# Heat lost to the clamp of a radiating hot-wire CVD filament

A current-heated filament in a hot-wire CVD reactor is held at each end by a clamp cooler than the filament. Heat flows along the wire into the clamp, so the end of the wire is colder than the rest. This guide derives the heat flux into the clamp without linearising the radiation law. At each **Predict** prompt, cover the lines below it and write down your own answer first.

## 1. Premises and conventions

The wire is a cylinder of diameter $d$ and cross-section $A=\pi d^2/4$. The coordinate $x$ runs along the axis, with $x=0$ at the clamp and $x>0$ inside the free wire. Temperatures are absolute, and a prime means $d/dx$. The premises are:

1. The state is steady, and the temperature $T(x)$ is uniform across each cross-section.
2. The thermal conductivity $k$ is constant.
3. The side surface emits the power $\varepsilon\sigma T^4$ per unit area, with constant emissivity $\varepsilon$ and Stefan–Boltzmann constant $\sigma$.
4. The surroundings are cold: the wire absorbs no radiation from them. Heat exchange with the gas and heats of surface reaction are left out of the balance.
5. Joule heating releases a constant power $w$ per unit volume all along the wire.
6. The clamp fixes $T(0)=T_c$. The wire is long: it is treated as extending to $x\to\infty$, where $T$ tends to a plateau $T_0$, with $0\le T_c<T_0$.

Fourier's law gives the flux in the $+x$ direction as $-kT'$. The flux into the clamp points towards $-x$, so it is counted positive as

$$q=+k\,T'(0).$$

## 2. The heat balance of a slice

Consider the slice between $x$ and $x+dx$.

**Predict:** which three powers must add to zero, and with which signs?

- Conduction brings in $-kA\,T'(x)$ at the left face and takes out $-kA\,T'(x+dx)$ at the right face. The net gain is $kA\,T''\,dx$.
- Joule heating adds $wA\,dx$.
- Radiation removes $\pi d\,\varepsilon\sigma T^4\,dx$, since the side area is $\pi d\,dx$.

The sum of gains and losses vanishes in the steady state. Dividing by $A\,dx$ and using $\pi d/A=4/d$ gives

$$kT''+w-\frac{4\varepsilon\sigma}{d}T^4=0.$$

**Predict:** how does the plateau temperature fix $w$?

On a uniform plateau $T''=0$, so Joule heating and radiation balance there:

$$w=\frac{4\varepsilon\sigma}{d}T_0^4.$$

Because $w$ is the same everywhere, this value also holds near the clamp. The balance becomes

$$kT''=\frac{4\varepsilon\sigma}{d}\left(T^4-T_0^4\right).\qquad\text{(1)}$$

For $T<T_0$ the right side is negative. The profile therefore curves downwards: a cold slice radiates less than it receives from the current, and the surplus is conducted away.

## 3. One integration without solving for the profile

Equation (1) is nonlinear, but $x$ does not appear in it explicitly.

**Predict:** by what factor can you multiply both sides so that each becomes a total derivative?

The factor is $T'$. On the left, $T'T''=\tfrac12\,(T'^2)'$. On the right, $T^4T'=(T^5/5)'$ and $T_0^4T'=(T_0^4T)'$. Integrating over $x$ gives

$$\frac{k}{2}T'^2=\frac{4\varepsilon\sigma}{d}\left(\frac{T^5}{5}-T_0^4T\right)+C,\qquad\text{(2)}$$

with a constant $C$ that is the same at every point of the wire.

**Predict:** where on the wire is the slope known, so that $C$ can be found?

Far from the clamp $T\to T_0$. The right side of (2) then has a limit, so $T'^2$ has one too. Suppose this limit were positive. Beyond some point $|T'|$ would stay above a positive bound and, by continuity, $T'$ would keep one sign. The temperature would then change without bound, which contradicts $T\to T_0$. Hence $T'\to0$ on the plateau, and

$$C=-\frac{4\varepsilon\sigma}{d}\left(\frac{T_0^5}{5}-T_0^5\right)=\frac{4\varepsilon\sigma}{d}\,\frac{4T_0^5}{5}.$$

Define

$$F(T)=\frac{4T_0^5}{5}-T_0^4T+\frac{T^5}{5}.$$

Equation (2) becomes

$$T'^2=\frac{8\varepsilon\sigma}{kd}\,F(T).\qquad\text{(3)}$$

## 4. Choosing the sign of the slope

A square root needs a non-negative argument and a choice of sign.

**Predict:** $F(T_0)=0$ and $F'(T_0)=T_0^4-T_0^4=0$. What does this say about the factors of $F$?

The polynomial has a double root at $T_0$. Dividing it out gives

$$F(T)=\frac{(T_0-T)^2}{5}\left(4T_0^3+3T_0^2T+2T_0T^2+T^3\right).\qquad\text{(4)}$$

To check this, set $T_0=1$ and multiply $1-2T+T^2$ by $4+3T+2T^2+T^3$. The terms in $T^2$, $T^3$ and $T^4$ cancel, and $4-5T+T^5$ remains, which is $5F$. Powers of $T_0$ restore the dimensions.

The cubic in (4) is positive for $0\le T\le T_0$, so $F>0$ whenever $0\le T<T_0$. The slope therefore cannot vanish while the wire is below the plateau temperature, and it keeps one sign there. A negative sign would carry $T$ from $T_c$ further away from $T_0$. The approach to the plateau thus requires the positive sign:

$$T'=\sqrt{\frac{8\varepsilon\sigma}{kd}F(T)}.$$

Near $T_0$ this slope is proportional to $T_0-T$. The distance $\int dT/T'$ needed to reach $T_0$ then diverges logarithmically, so the temperature approaches the plateau without reaching it at finite $x$. This agrees with premise 6.

## 5. The clamp flux

**Predict:** what remains to be done to obtain $q$?

Set $T=T_c$ and multiply the slope by $k$. Inside the root, $k^2/k=k$, so

$$\boxed{\,q=\sqrt{\frac{8k\varepsilon\sigma}{d}\left(\frac{4T_0^5}{5}-T_0^4T_c+\frac{T_c^5}{5}\right)}\,}\qquad\text{(5)}$$

The power entering one clamp is $P=qA=\pi d^2q/4$.

**Predict:** at fixed $T_0$ and $T_c$, does a thicker wire give a larger flux? Does it give a larger power?

Equation (5) gives $q\propto d^{-1/2}$, so the flux falls. The area grows as $d^2$, so the power rises as $P\propto d^{3/2}$. Holding $T_0$ fixed means that $w$ is adjusted in proportion to $1/d$.

## 6. A second route: the missing radiation

The clamp heat comes from the electrical power that the cold end fails to radiate. Integrate (1) from $x=0$ to infinity. The left side gives $k[0-T'(0)]=-q$, so

$$q=\frac{4\varepsilon\sigma}{d}\int_0^\infty\left(T_0^4-T^4\right)dx.\qquad\text{(6)}$$

**Predict:** how can this integral be evaluated without knowing $T(x)$?

Use $T$ as the variable. Let $Q(T)=kT'$ be the flux towards the clamp at the point where the temperature is $T$. Then $dx=k\,dT/Q$. From (3), $Q^2=(8k\varepsilon\sigma/d)F$, and differentiation with respect to $T$ gives

$$Q\frac{dQ}{dT}=-\frac{4k\varepsilon\sigma}{d}\left(T_0^4-T^4\right).$$

The right side of (6) is therefore $-\int_{T_c}^{T_0}(dQ/dT)\,dT=Q(T_c)-Q(T_0)=Q(T_c)$. This is the flux in (5), so the local and the integrated heat balances agree.

Equation (6) also suggests a useful length. Let $L_e$ be the length of plateau wire that radiates the power $P$:

$$\pi d\,\varepsilon\sigma T_0^4\,L_e=P,\qquad L_e=\frac{q\,d}{4\varepsilon\sigma T_0^4}.$$

Each clamp lowers the radiated power by as much as the removal of a plateau length $L_e$ would.

## 7. Comparison with linearised radiation

Replace $T^4-T_0^4$ in (1) by its tangent at the plateau, $4T_0^3(T-T_0)$. The linear equation is

$$T''=\frac{T-T_0}{\ell^2},\qquad \ell=\sqrt{\frac{kd}{16\varepsilon\sigma T_0^3}}.$$

Its solution with the same end conditions is $T=T_0-(T_0-T_c)e^{-x/\ell}$, and its clamp flux is

$$q_{\rm lin}=\frac{k(T_0-T_c)}{\ell}.$$

**Predict:** is $q_{\rm lin}$ larger or smaller than $q$?

Write $\theta_c=T_c/T_0$. Inserting (4) into (5) and dividing by $q_{\rm lin}$ gives

$$\frac{q}{q_{\rm lin}}=\sqrt{\frac{4+3\theta_c+2\theta_c^2+\theta_c^3}{10}}.\qquad\text{(7)}$$

The numerator increases with $\theta_c$, from 4 at $\theta_c=0$ to 10 at $\theta_c=1$. For $0\le\theta_c<1$ the ratio therefore lies between $\sqrt{2/5}$, which is included, and 1, which is not. The linear model overstates the clamp loss. The reason is the convexity of $T^4$: the curve lies above its tangent, so the true deficit $T_0^4-T^4$ is smaller than $4T_0^3(T_0-T)$.

The two fluxes agree in the limit $T_c\to T_0$. This checks the factor 8 in (5) against the factor 16 in $\ell$.

With $\theta=T/T_0$, equations (3) and (4) also give the profile in inverse form:

$$x(\theta)=\ell\int_{\theta_c}^{\theta}\frac{du}{(1-u)\sqrt{(4+3u+2u^2+u^3)/10}}.\qquad\text{(8)}$$

## 8. What a finite length changes

Now let the wire have length $2L$ and equal clamps. Keep $T_0$ as the temperature defined by $w=4\varepsilon\sigma T_0^4/d$. Let the profile be symmetric and rise from each clamp to a midpoint value $T_m<T_0$.

**Predict:** which condition replaces the vanishing slope at infinity?

By symmetry, $T'=0$ at the midpoint. Equation (2) still holds, with a constant now fixed at $T=T_m$. The clamp flux $q_L$ obeys

$$q_L^2=\frac{8k\varepsilon\sigma}{d}\left[F(T_c)-F(T_m)\right],\qquad \frac{q_L}{q}=\sqrt{1-\frac{F(T_m)}{F(T_c)}}.\qquad\text{(9)}$$

By (4), $F(T_m)$ is of second order in $T_0-T_m$. A small shortfall of the midpoint temperature therefore enters the clamp flux in second order.

The corresponding half-length follows from $dx=dT/T'$:

$$L=\int_{T_c}^{T_m}\frac{dT}{\sqrt{\dfrac{8\varepsilon\sigma}{kd}\left[F(T)-F(T_m)\right]}}.\qquad\text{(10)}$$

At the upper limit the bracket vanishes linearly, because $F'(T_m)=T_m^4-T_0^4\neq0$. The integrand thus has an inverse-square-root singularity, and the integral is finite. The substitution $T=T_m-T_0s^2$ removes the singularity.

## 9. Numerical illustration

Take a model metal filament of diameter 0.5 mm with a plateau at 2100 K and clamps at 600 K. Its conductivity is assumed to be 100 W/(m K) and its emissivity is assumed to be 0.3. The results below belong to this model wire.

**Predict:** before you evaluate (5), use (7) to bracket the answer by two multiples of $q_{\rm lin}$.

The decay length is $\ell=$ 4.45 mm, and the linear flux is $q_{\rm lin}=$ 3370 W/cm². The flux $q$ must lie between $\sqrt{2/5}\,q_{\rm lin}=$ 2130 W/cm² and $q_{\rm lin}$.

The full clamp flux $q$ from (5) is compared with its two bounds, $q_{\rm lin}$ and $\sqrt{2/5}\,q_{\rm lin}$, as the clamp temperature $T_c$ varies at fixed $d=$ 0.5 mm, $T_0=$ 2100 K, $k=$ 100 W/(m K) and $\varepsilon=$ 0.3. The full flux starts on the lower bound at $T_c=0$ and approaches the linear flux as $T_c$ nears $T_0$. The vertical line marks the clamp temperature of the model filament, 600 K.

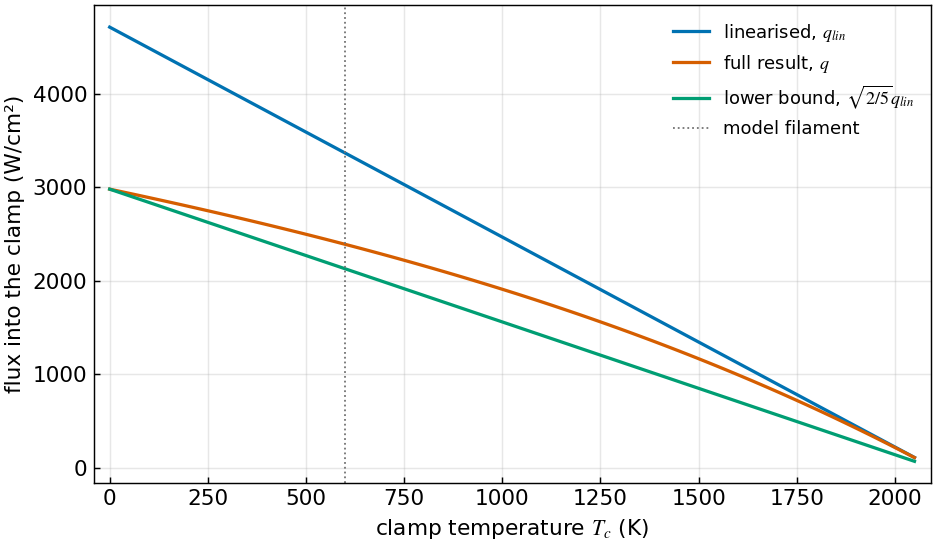

For (5), the prefactor $8k\varepsilon\sigma/d$ is 0.0272 W²/(m⁴ K⁵), and the bracket $F(T_c)$ is 2.10 × 10¹⁶ K⁵. The square root of their product gives the flux in the first line of the table.

| Quantity for the long wire | Value |
|---|---|
| Clamp flux $q$ | 2390 W/cm² |
| Ratio $q/q_{\rm lin}$ | 0.710 |
| Temperature slope at the clamp, $q/k$ | 239 K/mm |
| Power into one clamp, $P$ | 4.70 W |
| Plateau radiation per unit length | 5.20 W/cm |
| Equivalent plateau length $L_e$ | 9.04 mm |
| Distance from the clamp to $T=$ 0.99 $T_0$, from (8) | 20.7 mm |

To judge the long-wire premise, let a finite wire have the midpoint temperature $T_m=$ 0.99 $T_0$. Equation (10) gives its half-length as 23.8 mm. By (9), its clamp flux is lower than the long-wire value by 0.019 %. For this model filament, each clamp therefore draws 4.70 W in the long-wire limit, as much power as 9.04 mm of plateau wire radiates.